# Mismatch error bound of cascaded attenuator bits

## Statement

Let stages $a$ and $b$ be linear two-ports with scattering parameters referred to the same real impedance $Z_0$. The source and the load of the cascade equal $Z_0$. Attenuation is $A=-20\log_{10}\lvert S_{21}\rvert$ in dB, and the separate value of a stage is its attenuation between terminations $Z_0$. Write

$$w=S_{22a}S_{11b}=\rho e^{j\varphi},\qquad 0\le\rho<1,\qquad K=\frac{20}{\ln 10}\ \text{dB}.$$

The mismatch error $\Delta=A_{ab}-A_a-A_b$ is

$$\Delta=K\ln\lvert 1-w\rvert,\qquad K\ln(1-\rho)\le\Delta\le K\ln(1+\rho).$$

The lower bound is reached at $\varphi=0$ and the upper bound at $\varphi=\pi$. A positive $\Delta$ means more attenuation than the sum of the separate values.

**Switched bit.** Let stage $b$ change state while stage $a$ stays fixed, and let $\rho$ bound $\lvert w\rvert$ in both states. The error $D$ of the attenuation step then satisfies

$$\lvert D\rvert\le K\ln\frac{1+\rho}{1-\rho}.$$

**Several bits.** Let $N$ stages have $\lvert S_{11}\rvert,\lvert S_{22}\rvert\le r$ and $\lvert S_{12}S_{21}\rvert\le q<1$. Define $M_1=r$ and $M_{j}=r+qM_{j-1}/(1-rM_{j-1})$. If $rM_j<1$ for $j=1,\dots,N-1$, the total error satisfies

$$K\sum_{j=1}^{N-1}\ln(1-rM_j)\le\Delta_N\le K\sum_{j=1}^{N-1}\ln(1+rM_j).$$

## Dimensional analysis

To obtain scaling with frequency, take a model in which each stage is a matched attenuator core with one shunt capacitance $C$ at the port facing the other stage. A lossless line of impedance $Z_0$, length $\ell$ and phase velocity $v$ joins these ports.

The error depends on $f$, $C$, $Z_0$, $\ell$ and $v$. These five quantities contain three independent dimensions (time, length, impedance), which leaves two groups:

$$x=2\pi fCZ_0,\qquad \beta\ell=\frac{2\pi f\ell}{v}.$$

The core attenuations drop out, because a matched core terminated in $Z_0$ presents $Z_0$ whatever its attenuation. At fixed $Z_0$ and $v$, the change $f\to sf$, $C\to C/s$, $\ell\to\ell/s$ leaves $\Delta$ unchanged. In this model

$$\rho=\frac{x^2}{4+x^2},\qquad \varphi=\pi-\theta,\qquad \theta=2\arctan\frac x2+2\beta\ell .$$

For directly joined stages, $\ell=0$, the error is

$$\Delta_0=K\ln\frac{4\sqrt{1+x^2}}{4+x^2}.$$

## Regimes and crossovers

### Reflection product $\rho$

With $\epsilon=1-\rho$, the leading terms and corrections are as follows.

| Quantity divided by $K$ | $\rho\to0$ | $\epsilon\to0$ |
|---|---|---|
| Upper bound | $\rho-\rho^2/2$ | $\ln2-\epsilon/2$ |
| Lower bound | $-\rho-\rho^2/2$ | $\ln\epsilon$ |
| Bound on $\lvert D\rvert$ | $2\rho+2\rho^3/3$ | $\ln(2/\epsilon)-\epsilon/2$ |

The upper bound saturates at 6.02 dB, while the lower bound diverges logarithmically. The leading asymptotes of the upper bound cross at $\rho=\ln2$. For the lower bound, the nonlinear part equals the linear part where $-\ln(1-\rho)=2\rho$, at $\rho=$ 0.797.

### Phase $\varphi$

For small $\rho$,

$$\Delta=-K\left(\rho\cos\varphi+\tfrac12\rho^2\cos2\varphi+\dots\right).$$

The error is first order in $\rho$ at fixed $\cos\varphi\ne0$ and second order at quadrature, where $\Delta=\tfrac K2\ln(1+\rho^2)$. It changes sign at $\cos\varphi=\rho/2$, which marks the crossover between the two orders.

For $\rho\to1$ at fixed $\varphi\ne0$, the error tends to $K\ln(2\lvert\sin(\varphi/2)\rvert)$ with correction $-K\epsilon/2$. The dip around $\varphi=0$ has angular half-width $\epsilon$ to leading order, defined by where $\lvert1-w\rvert^2$ is twice its minimum.

If $\varphi$ is uniformly distributed, the mean error is zero and

$$\Delta_{\rm rms}=K\sqrt{\tfrac12\mathrm{Li}_2(\rho^2)}=\frac{K\rho}{\sqrt2}\left(1+\frac{\rho^2}{8}+\dots\right),$$

where $\mathrm{Li}_2(u)=\sum_{n\ge1}u^n/n^2$. As $\rho\to1$, this rises to $K\pi/\sqrt{12}$.

### Capacitance and frequency $x$

For directly joined stages,

$$\frac{\Delta_0}{K}=\frac{x^2}{4}-\frac{7x^4}{32}+\dots\quad(x\to0),\qquad
\frac{\Delta_0}{K}=\ln\frac4x-\frac{7}{2x^2}+\dots\quad(x\to\infty).$$

At small $x$ the error grows as $f^2C^2Z_0^2$ and shares its leading term with the upper bound. At large $x$ it falls as $-K\ln x$, whereas the lower bound falls as $-K\ln(x^2)$.

The plot below shows $\Delta_0$ for directly joined stages ($\ell=0$) against $x$, together with the two bounds for the same $\rho$. The error follows the upper bound at small $x$, then turns over at $x=\sqrt2$ and becomes negative beyond $x=\sqrt8$. The lower bound falls much faster.

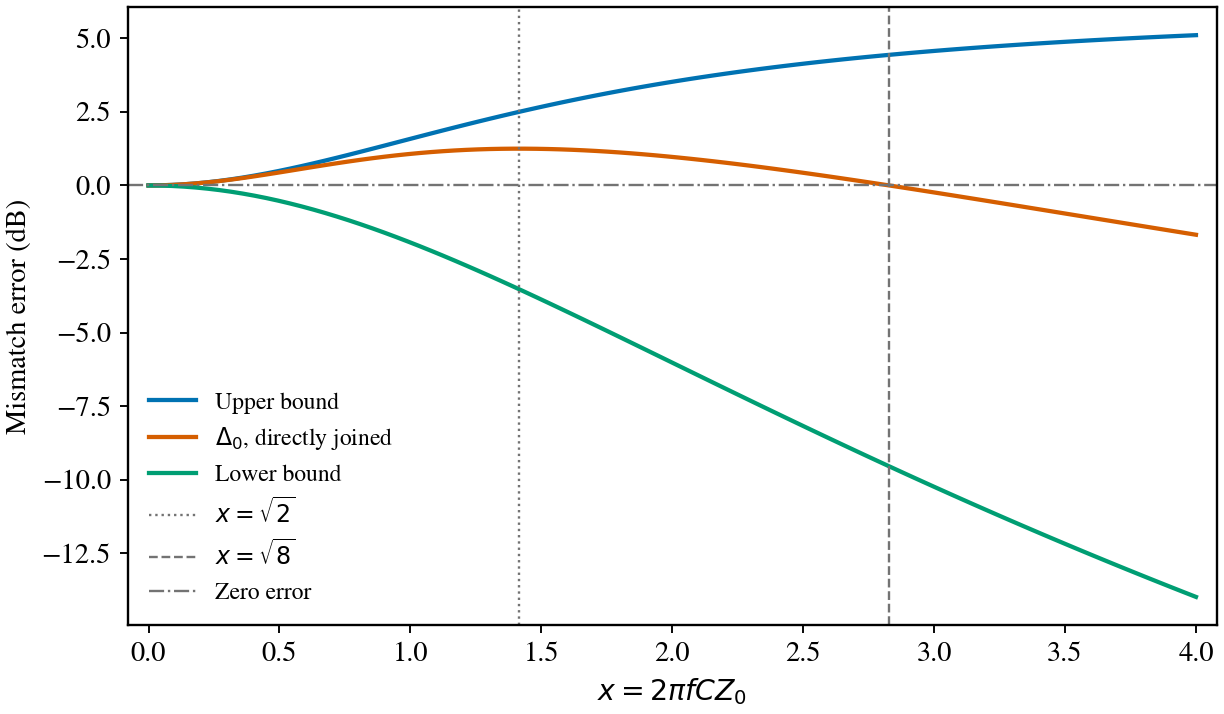

Three crossovers follow:

- $x=\sqrt2$: $\Delta_0$ has its maximum, $K\ln(2/\sqrt3)=$ 1.25 dB.
- $x=2$: the asymptotes $x^2/4$ and $1$ of $\rho$ cross, and $\rho=1/2$.
- $x=\sqrt8$: $\Delta_0$ changes sign.

### Spacing $\ell$

For a short line,

$$\Delta=\Delta_0-\frac K2\,\frac{x^3}{1+x^2}\,\beta\ell+\dots$$

For a long lossless line the error does not settle: it is periodic in $\ell$ with period $\lambda/2$, where $\lambda=v/f$. If $x<\sqrt8$, the first sign change and the first contact with the lower bound lie at

$$\ell_0=\frac{\lambda}{4\pi}\left(\frac\pi2+\arcsin\frac\rho2-2\arctan\frac x2\right),\qquad
\ell_-=\frac{\lambda}{4\pi}\left(\pi-2\arctan\frac x2\right).$$

Let the line instead have an amplitude attenuation constant $\alpha$, with its characteristic impedance still $Z_0$ and its own attenuation counted in the sum. Then $\rho$ is replaced by $\rho e^{-2\alpha\ell}$. The factor is $1-2\alpha\ell$ to first order for short lines and decays exponentially for long ones. The crossover length is $1/(2\alpha)$.

### Number of bits $N$ and loss per bit

For $r\to0$ at fixed $N$ and $q$, both bounds on $\Delta_N$ have magnitude $Kr^2G_N$ to leading order, with

$$G_N=\sum_{m=0}^{N-2}(N-1-m)q^m=\frac{N-1-Nq+q^N}{(1-q)^2}.$$

- Low loss, $N(1-q)\to0$: $G_N=\frac{N(N-1)}2\left[1-\frac{(N-2)(1-q)}3+\dots\right]$. Every pair of stages contributes.
- High loss, $q\to0$: $G_N=N-1+(N-2)q+\dots$. The leading term comes from adjacent pairs.
- Long cascade, $N\to\infty$ at fixed $q$: $G_N=\frac N{1-q}-\frac1{(1-q)^2}+\dots$.

The asymptotes $N^2/2$ and $N/(1-q)$ cross at $N_*=2/(1-q)$.

## Numbers for a model SiGe BiCMOS attenuator

The frequency is 60 GHz and $Z_0$ is 50 Ω. The assumed model parameters are a port capacitance of 20 fF and an effective relative permittivity of 4, with $v=c/\sqrt{\varepsilon_{\rm eff}}$. They give $x=$ 0.377 and $\rho=$ 0.0343.

| Quantity | Value |
|---|---|
| Lower bound on $\Delta$ | −0.303 dB |
| Upper bound on $\Delta$ | 0.293 dB |
| Error of directly joined stages, $\Delta_0$ | 0.274 dB |
| Its leading term, $Kx^2/4$ | 0.309 dB |
| The same with the $x^4$ correction | 0.270 dB |
| Rms error for uniform phase | 0.211 dB |
| Bound on the step error $\lvert D\rvert$ | 0.596 dB |
| Frequency of maximum $\Delta_0$ | 225 GHz |
| Frequency of sign change of $\Delta_0$ | 450 GHz |
| First zero with spacing, $\ell_0$ | 0.242 mm |
| First contact with the lower bound, $\ell_-$ | 0.550 mm |

For an assumed line attenuation of 0.5 dB/mm, the loss crossover $1/(2\alpha)$ is 8.69 mm.

A tolerance $\lvert\Delta\rvert\le E$ at arbitrary spacing requires $\rho\le1-10^{-E/20}$, since the lower bound has the larger magnitude. In the lossless-line model this gives

$$f\le f_E=\frac{\sqrt{10^{E/20}-1}}{\pi CZ_0}.$$

For $E=$ 0.25 dB, $f_E=$ 54.4 GHz. The operating frequency exceeds this limit, so the tolerance is not guaranteed at every spacing. For $E\ll K$ the limit scales as $\sqrt E$; for $E\gg K$ it scales as $\sqrt{e^{E/K}}$. The two leading forms of $\rho$ cross at $E=K\ln2$.

For a separate model of 5 reciprocal bits, assume $r=$ 0.1 and a loss of 1 dB per bit. Then $q=$ 0.794, $G_N=$ 8.15 and $N_*=$ 9.72. The leading bound is ±0.708 dB; the full recursion gives −0.726 dB and 0.709 dB.

## Proofs

**Cascade and bound.** Let a wave $a_1$ enter stage $a$, and let $u$ be the wave travelling from $a$ to $b$. The matched load returns nothing, so stage $b$ reflects $S_{11b}u$. Hence

$$u=S_{21a}a_1+S_{22a}S_{11b}u,\qquad
S_{21}=\frac{S_{21b}u}{a_1}=\frac{S_{21a}S_{21b}}{1-S_{22a}S_{11b}}.$$

Taking $-20\log_{10}$ of the modulus gives $\Delta=K\ln\lvert1-w\rvert$. The triangle inequality gives $1-\rho\le\lvert1-w\rvert\le1+\rho$, with equality at the stated phases. Subtracting the errors of two states gives the bound on $D$.

**Phase laws.** The modulus obeys

$$\lvert1-w\rvert^2=1-2\rho\cos\varphi+\rho^2=(1-\rho)^2+4\rho\sin^2\frac\varphi2 .$$

Setting the first form to 1 gives $\cos\varphi=\rho/2$ for $\rho>0$. Equating the two terms of the second form gives the dip half-width $\epsilon$ as $\epsilon\to0$. The real part of the logarithmic series is

$$\ln\lvert1-w\rvert=-\sum_{n\ge1}\frac{\rho^n\cos n\varphi}{n}.$$

Its average over $\varphi$ vanishes. Orthogonality of the cosines gives the mean square $\frac12\sum\rho^{2n}/n^2$.

**Capacitive ports.** With time factor $e^{j\omega t}$, the normalised port admittance is $1+jx$, so

$$S_{22a}=S_{11b}=\frac{1-(1+jx)}{1+(1+jx)}=\frac{-jx}{2+jx}.$$

Their product has modulus $x^2/(4+x^2)$ and phase $\pi-2\arctan(x/2)$. The line multiplies it by $e^{-2j\beta\ell}$. For $\ell=0$,

$$1-w=1+\frac{x^2}{(2+jx)^2}=\frac{4(1+jx)}{(2+jx)^2},$$

whose modulus gives $\Delta_0$. Its derivative vanishes for $x>0$ when $1/(1+x^2)=2/(4+x^2)$, or $x^2=2$. Its zero requires $16(1+x^2)=(4+x^2)^2$, or $x^2=8$.

With spacing, $\lvert1-w\rvert^2=1+2\rho\cos\theta+\rho^2$. Differentiation at $\ell=0$ gives the short-line term. The conditions $\cos\theta=-\rho/2$ and $\theta=\pi$ give $\ell_0$ and $\ell_-$.

**Several stages.** Let $R_{j-1}$ be the output reflection of the first $j-1$ stages. A wave sent into the output of stage $j$ is reflected between that stage and its predecessors, which gives

$$R_j=S_{22,j}+\frac{S_{12,j}S_{21,j}R_{j-1}}{1-R_{j-1}S_{11,j}}.$$

If $\lvert R_{j-1}\rvert\le M_{j-1}$, the triangle inequality gives $\lvert R_j\rvert\le M_j$; induction starts from $\lvert R_1\rvert\le r$. Repeated use of the two-stage law gives

$$\Delta_N=K\sum_{j=1}^{N-1}\ln\lvert1-R_jS_{11,j+1}\rvert,$$

and hence the stated bounds. To first order in $r$, $M_j=r(1+q+\dots+q^{j-1})$. Summing $rM_j$ over $j$ counts $q^m$ exactly $N-1-m$ times, which yields $r^2G_N$.